# The direct correlation function of the Nordholm and Tarazona Mark I weighted density

**Conventions.** A classical fluid in $d=2$ or $3$ dimensions consists of hard particles of diameter $\sigma$. With $\beta=1/k_BT$, its excess free energy is modelled by

$$\beta F_{\rm ex}=\int\rho(\mathbf r)\,\psi\big(\bar\rho(\mathbf r)\big)\,d^dr,\qquad \bar\rho=w*\rho,\tag{1}$$

where $*$ denotes convolution. The weight $w$ is a function of distance, independent of density, with $\int w\,d^dr=1$. Hence $\psi(\rho)$ is the excess free energy per particle of the uniform fluid in units of $k_BT$. It is taken to be analytic near $\rho=0$, with $\psi(0)=0$. The symbol $\rho$ without an argument is a uniform density, and primes on $\psi$ are derivatives with respect to it.

The direct correlation function is $c(\mathbf r_1,\mathbf r_2)=-\delta^2\beta F_{\rm ex}/\delta\rho(\mathbf r_1)\delta\rho(\mathbf r_2)$. Fourier transforms are $\hat g(k)=\int g(r)e^{-i\mathbf k\cdot\mathbf r}d^dr$, and $\Theta$ is the unit step.

## 1. Where the factor 2 comes from

**Problem.** Expand (1) about a uniform density and find $c(r)$ and $\hat c(k)$.

**Solution.** Put $\rho(\mathbf r)=\rho+\delta\rho(\mathbf r)$. Normalization gives $\bar\rho=\rho+w*\delta\rho$, so the integrand is

$$(\rho+\delta\rho)\left[\psi+\psi'\,(w*\delta\rho)+\tfrac12\psi''\,(w*\delta\rho)^2+\dots\right].$$

Its second-order part integrates to

$$\int\left[\psi'\,\delta\rho\,(w*\delta\rho)+\tfrac12\rho\psi''\,(w*\delta\rho)^2\right]d^dr .$$

By the definition of $c$, this equals $-\tfrac12\int\delta\rho\,(c*\delta\rho)\,d^dr$. Because $w$ is even, one convolution can be moved across the product: $\int(w*\delta\rho)^2d^dr=\int\delta\rho\,(w*w*\delta\rho)\,d^dr$. Comparing the symmetric kernels gives

$$c(r)=-2\psi'(\rho)\,w(r)-\rho\psi''(\rho)\,(w*w)(r),\tag{2}$$

$$\hat c(k)=-2\psi'(\rho)\,\hat w(k)-\rho\psi''(\rho)\,\hat w(k)^2.\tag{3}$$

The factor 2 counts the two ways of letting one functional derivative act on the prefactor $\rho(\mathbf r)$ and the other on $\bar\rho$. The square arises when both act on $\bar\rho$.

## 2. Why the compressibility leaves the weight open

**Problem.** Relate (3) to the structure factor and to the stability of the uniform fluid. Does the compressibility relation restrict $w$?

**Solution.** The Ornstein–Zernike relation gives the structure factor $S$ as

$$\frac1{S(k)}=1-\rho\hat c(k)=1+2\rho\psi'\,\hat w(k)+\rho^2\psi''\,\hat w(k)^2.\tag{4}$$

The ideal-gas free energy adds $\int(\delta\rho)^2/(2\rho)\,d^dr$ to the second-order term of Problem 1. By Parseval's theorem the sum is

$$\frac1{2\rho}\int\frac{d^dk}{(2\pi)^d}\,\frac{|\delta\hat\rho(\mathbf k)|^2}{S(k)}.$$

The uniform fluid is therefore stable against small modulations if (4) is positive at every $k$, and unstable if it is negative at some $k$.

The pressure is $\beta P=\rho+\rho^2\psi'$, so that $d(\beta P)/d\rho=1+2\rho\psi'+\rho^2\psi''$. Since $\hat w(0)=1$, this is (4) at $k=0$. The compressibility relation $1/S(0)=d(\beta P)/d\rho$ thus holds for every normalized weight, and the shape of $w$ needs a further condition.

## 3. Why the step has radius σ

**Problem.** Require (2) to have the low-density limit of the hard-particle fluid, and find $w$.

**Solution.** For a pair potential $u$, with Mayer function $f=e^{-\beta u}-1$, the Mayer expansion reads

$$c(r)=f(r)+\rho f(r)\,(f*f)(r)+O(\rho^2).\tag{5}$$

Hard particles have $f=-\Theta(\sigma-r)$. As $\rho\to0$, matching (2) to (5) demands

$$2\psi'(0)\,w(r)=\Theta(\sigma-r).$$

Integrate this over space, and let $v$ be the volume of a ball of radius $\sigma$. Normalization gives $\psi'(0)=v/2$, which is the second virial coefficient $B_2$. Substituting back,

$$w(r)=\frac{\Theta(\sigma-r)}{v}=\begin{cases}\dfrac{3\,\Theta(\sigma-r)}{4\pi\sigma^3},&d=3,\\[2ex]\dfrac{\Theta(\sigma-r)}{\pi\sigma^2},&d=2.\end{cases}\tag{6}$$

One condition has fixed both the initial slope of $\psi$ and the whole weight. The radius of the step is the particle diameter, because $f$ marks the region from which one centre excludes another. Since $w$ is independent of density, (6) holds at every density.

## 4. What the square means in real space

**Problem.** Evaluate $w*w$ for the step weight and write out $c(r)$.

**Solution.** The convolution of two steps is the overlap volume of two balls of radius $\sigma$ whose centres are $r$ apart. Write this volume as $v\,\omega(x)$ with $x=r/\sigma$, so that $w*w=\omega/v$. The overlap consists of two equal caps. Slice each cap perpendicular to the line of centres, at distance $s\sigma$ from the centre of its ball. For $0\le x\le2$,

$$\omega(x)=\frac32\int_{x/2}^1(1-s^2)\,ds=1-\frac{3x}4+\frac{x^3}{16}\qquad(d=3),$$

$$\omega(x)=\frac4\pi\int_{x/2}^1\sqrt{1-s^2}\,ds=\frac2\pi\left[\arccos\frac x2-\frac x2\sqrt{1-\frac{x^2}4}\right]\qquad(d=2).$$

For $x\ge2$ the balls do not overlap and $\omega=0$. Equation (2) becomes

$$c(r)=-\frac{2\psi'}{v}\,\Theta(\sigma-r)-\frac{\rho\psi''}{v}\,\omega(r/\sigma).\tag{7}$$

The first term jumps at contact. The second is continuous and, for $\psi''>0$, leaves a negative tail on $\sigma<r<2\sigma$. Two points up to $2\sigma$ apart are coupled because both contribute to $\bar\rho$ at a third point between them.

## 5. In what sense the range 2σ is spurious

**Problem.** Compare (7) with (5) at first order in density. How much of that order lies outside the core, and can a choice of $\psi$ remove it?

**Solution.** Write $c=f+\rho c_1+O(\rho^2)$. Using $f*f=v\omega$ in (5), and $\psi'=B_2+\rho\psi''(0)+\dots$ in (7),

$$c_1^{\rm Mayer}=-v\,\omega\,\Theta(\sigma-r),\qquad c_1^{\rm model}=-\frac{\psi''(0)}{v}\big[2\Theta(\sigma-r)+\omega\big].$$

The Mayer term vanishes for $r>\sigma$, because the factor $f(r)$ multiplies the convolution. The model lacks this factor, so its tail is spurious already at first order in $\rho$.

The share of the unit integral of $w*w$ that lies outside the core is

$$t_d=d\int_1^2x^{d-1}\omega(x)\,dx .$$

For spheres the polynomial integrates to $t_3=17/32$. For disks, integrate by parts with $d\omega/dx=-(2/\pi)\sqrt{1-x^2/4}$ and $\omega(1)=2/3-\sqrt3/(2\pi)$, then put $x=2\cos\varphi$:

$$t_2=-\omega(1)+\frac4\pi\int_0^{\pi/3}\sin^2 2\varphi\,d\varphi=\frac{3\sqrt3}{4\pi}.$$

Numerically, $t_2$ = 0.413.

With $\beta P=\rho+B_2\rho^2+B_3\rho^3+\dots$, the compressibility relation gives $\int c_1\,d^dr=-3B_3$. The Mayer term yields $B_3=v^2(1-t_d)/3$, which is positive, while the model yields $B_3=\psi''(0)$. Removing the first-order tail would need $\psi''(0)=0$, and so a wrong third virial coefficient. If $\psi$ has the correct $B_3$, then $c_1^{\rm model}$ has the correct integral, but the fraction $t_d/3$ of it lies outside the core. No functional of the form (1) with a density-independent weight reproduces both terms of (5).

## 6. Two choices of ψ for disks

**Problem.** Let $d=2$, with packing fraction $\eta=\pi\rho\sigma^2/4$. Find $c(r)$ and $S(k)$ for two versions of (1), both with the weight (6):

- the Nordholm form, defined here by the free-volume expression $\psi=-\ln(1-b\rho)$;
- the Tarazona Mark I form, in which $\psi$ comes from an equation of state of the hard fluid, chosen here as the scaled-particle equation $\beta P/\rho=(1-\eta)^{-2}$.

**Solution.** With $q=k\sigma$ and Bessel functions $J_n$, the angular integral gives

$$\hat w=2\int_0^1xJ_0(qx)\,dx=\frac{2J_1(q)}q\equiv W(q).$$

Since $\eta=\rho v/4$, equations (7) and (4) take the form

$$c=-\frac{\psi_\eta}2\,\Theta(\sigma-r)-\frac{\eta\psi_{\eta\eta}}4\,\omega,\qquad\frac1S=1+2\eta\psi_\eta W+\eta^2\psi_{\eta\eta}W^2,$$

where subscripts denote derivatives with respect to $\eta$.

*Nordholm.* Problem 3 requires $b=B_2$, so $\psi=-\ln(1-2\eta)$, defined for $\eta<1/2$. Then $\psi_\eta=2/(1-2\eta)$ and $\psi_{\eta\eta}=\psi_\eta^2$, which makes $1/S$ a perfect square:

$$c=-\frac{\Theta(\sigma-r)}{1-2\eta}-\frac{\eta\,\omega}{(1-2\eta)^2},\qquad\frac1S=\left[1+\frac{2\eta W}{1-2\eta}\right]^2.\tag{8}$$

*Mark I.* From $\beta P/\rho=1+\eta\psi_\eta$ and $\psi(0)=0$, for $\eta<1$,

$$\psi_\eta=\frac{2-\eta}{(1-\eta)^2},\qquad\psi=-\ln(1-\eta)+\frac\eta{1-\eta},\qquad\psi_{\eta\eta}=\frac{3-\eta}{(1-\eta)^3}.$$

Therefore

$$c(r)=-\frac{2-\eta}{2(1-\eta)^2}\,\Theta(\sigma-r)-\frac{\eta(3-\eta)}{4(1-\eta)^3}\,\omega(r/\sigma).\tag{9}$$

Because $\psi_\eta^2-\psi_{\eta\eta}=(1-\eta)^{-4}$, the quadratic in $W$ splits into two real factors:

$$\frac1S=\left[1+\frac{\eta\,W}{1-\eta}\right]\left[1+\frac{\eta(3-\eta)\,W}{(1-\eta)^2}\right].\tag{10}$$

At $k=0$, where $W=1$, this gives $S(0)=(1-\eta)^3/(1+\eta)$.

## 7. Why the peak does not move

**Problem.** Locate the highest peak of $S(k)$ for disks, and find the packing fraction at which it diverges.

**Solution.** The wavenumber enters (8) and (10) through $W$ alone. Each bracket increases with $W$. As long as the brackets are positive, $S$ is therefore largest where $W$ is least.

Since $dW/dq=-2J_2(q)/q$, the extrema of $W$ at $q>0$ lie at the zeros of $J_2$. Bessel's equation gives $W_{qq}+3W_q/q+W=0$, from which

$$\frac{d}{dq}\big(W^2+W_q^2\big)=-\frac{6W_q^2}q\le0 .$$

Successive extrema thus decrease in magnitude. The first lies at $q_*$ = 5.136 and is negative, so it is the global minimum. Write it as $W(q_*)=-m$, with $m$ = 0.1323. The peak sits at $k_*=q_*/\sigma$, independent of density and the same for both forms.

In the Nordholm form the bracket in (8) first reaches zero at

$$\eta_{\rm N}=\frac1{2(1+m)}.$$

In the Mark I form the second bracket of (10) has the larger coefficient of $W$ and vanishes first, when $m\eta(3-\eta)=(1-\eta)^2$. The root below 1 is

$$\eta_{\rm T}=\frac{2+3m-\sqrt{8m+9m^2}}{2(1+m)}.$$

The values are $\eta_{\rm N}$ = 0.442 and $\eta_{\rm T}$ = 0.572. The square in (8) touches zero without changing sign. In (10), for $\eta_{\rm T}<\eta<1$, there are wavenumbers at which the second bracket is negative and the first positive, so the uniform Mark I fluid is unstable there.

## 8. A nitrogen monolayer on graphite

**Problem.** Model the process gas nitrogen, physisorbed on the basal plane of graphite, as hard disks of assumed diameter $\sigma$ = 3.7 Å. Assume a flat substrate potential and no attraction between disks. Define coverage $\theta=1$ as one molecule per three carbon hexagons, with the lattice constant $a$ = 2.461 Å (compiled value, listed by Wikipedia). Find the Mark I correlations at $\theta$ = 0.25, 0.5 and 0.75, the coverages at which the peak diverges, and the effect of deleting the tail.

**Solution.** A hexagon has area $\sqrt3a^2/2$, so

$$\rho=\frac{2\theta}{3\sqrt3\,a^2},\qquad\eta=\frac{\pi\sigma^2}{6\sqrt3\,a^2}\,\theta .$$

Unit coverage corresponds to 6.36 molecules per nm² and to $\eta$ = 0.683. This packing fraction and the results below belong to the model, since they rest on the assumed diameter and interactions.

The weight averages the density over an area $\pi\sigma^2$ = 43.0 Å². The tail of $c(r)$ extends from 3.7 Å to 7.4 Å, and the peak of $S$ lies at $k_*$ = 1.39 Å⁻¹. Equations (9) and (10) give the following values, where $\sigma^-$ and $\sigma^+$ are just inside and just outside contact.

| $\theta$ | $\eta$ | $c(r=0)$ | $c(\sigma^-)$ | $c(\sigma^+)$ | $S(0)$ | $S(k_*)$ |
|---|---|---|---|---|---|---|
| 0.25 | 0.171 | −1.54 | −1.41 | −0.0829 | 0.487 | 1.13 |
| 0.5 | 0.342 | −2.71 | −2.22 | −0.311 | 0.213 | 1.49 |
| 0.75 | 0.512 | −5.88 | −4.20 | −1.08 | 0.0766 | 4.00 |

The Mark I peak diverges at $\theta$ = 0.836, so all three rows describe locally stable uniform layers, while the uniform layer at unit coverage is unstable. The Nordholm peak diverges earlier, at $\theta$ = 0.646. At $\theta$ = 0.5 its height is 1.96, above the Mark I value, and at $\theta$ = 0.75 the Nordholm form is undefined because $\eta>1/2$.

The plot below shows $S$ against $q=k\sigma$ for $\sigma$ = 3.7 Å, from the Mark I form (10) at the three coverages of the table and from the Nordholm form (8) at $\theta$ = 0.5. With rising coverage $S(0)$ falls and the main Mark I peak grows from 1.13 to 4.00, but in both forms the peak stays at $q_*$ = 5.136. All four curves cross $S=1$ together at the zeros of $W$, because the wavenumber enters only through the density-independent weight.

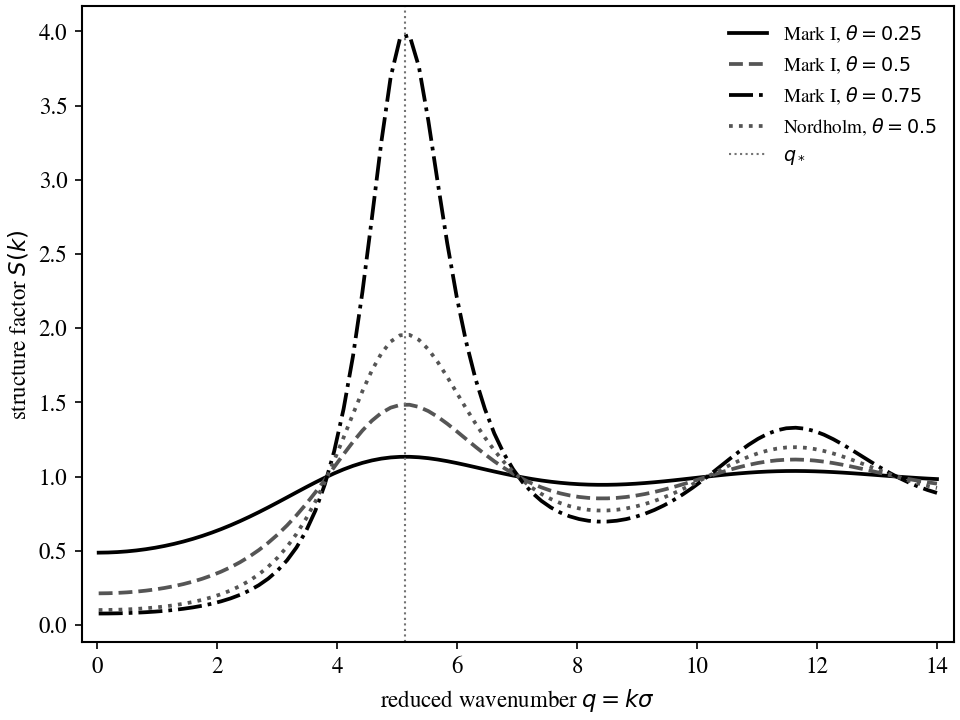

The tail contributes $t_2\,\eta^2\psi_{\eta\eta}$ to $1/S(0)$. Setting $c=0$ for $r>\sigma$ in (9) would therefore give

$$\frac1{S_{\rm cut}(0)}=\frac{1+\eta-t_2\,\eta^2(3-\eta)}{(1-\eta)^3}.$$

At $\theta$ = 0.75 this raises $S(0)$ from 0.0766 to 0.0933, which is 22 % above the value required by the equation of state. The tail out to $2\sigma$ thus contradicts the Mayer expansion at first order in density, yet deleting it from the model layer violates the compressibility relation.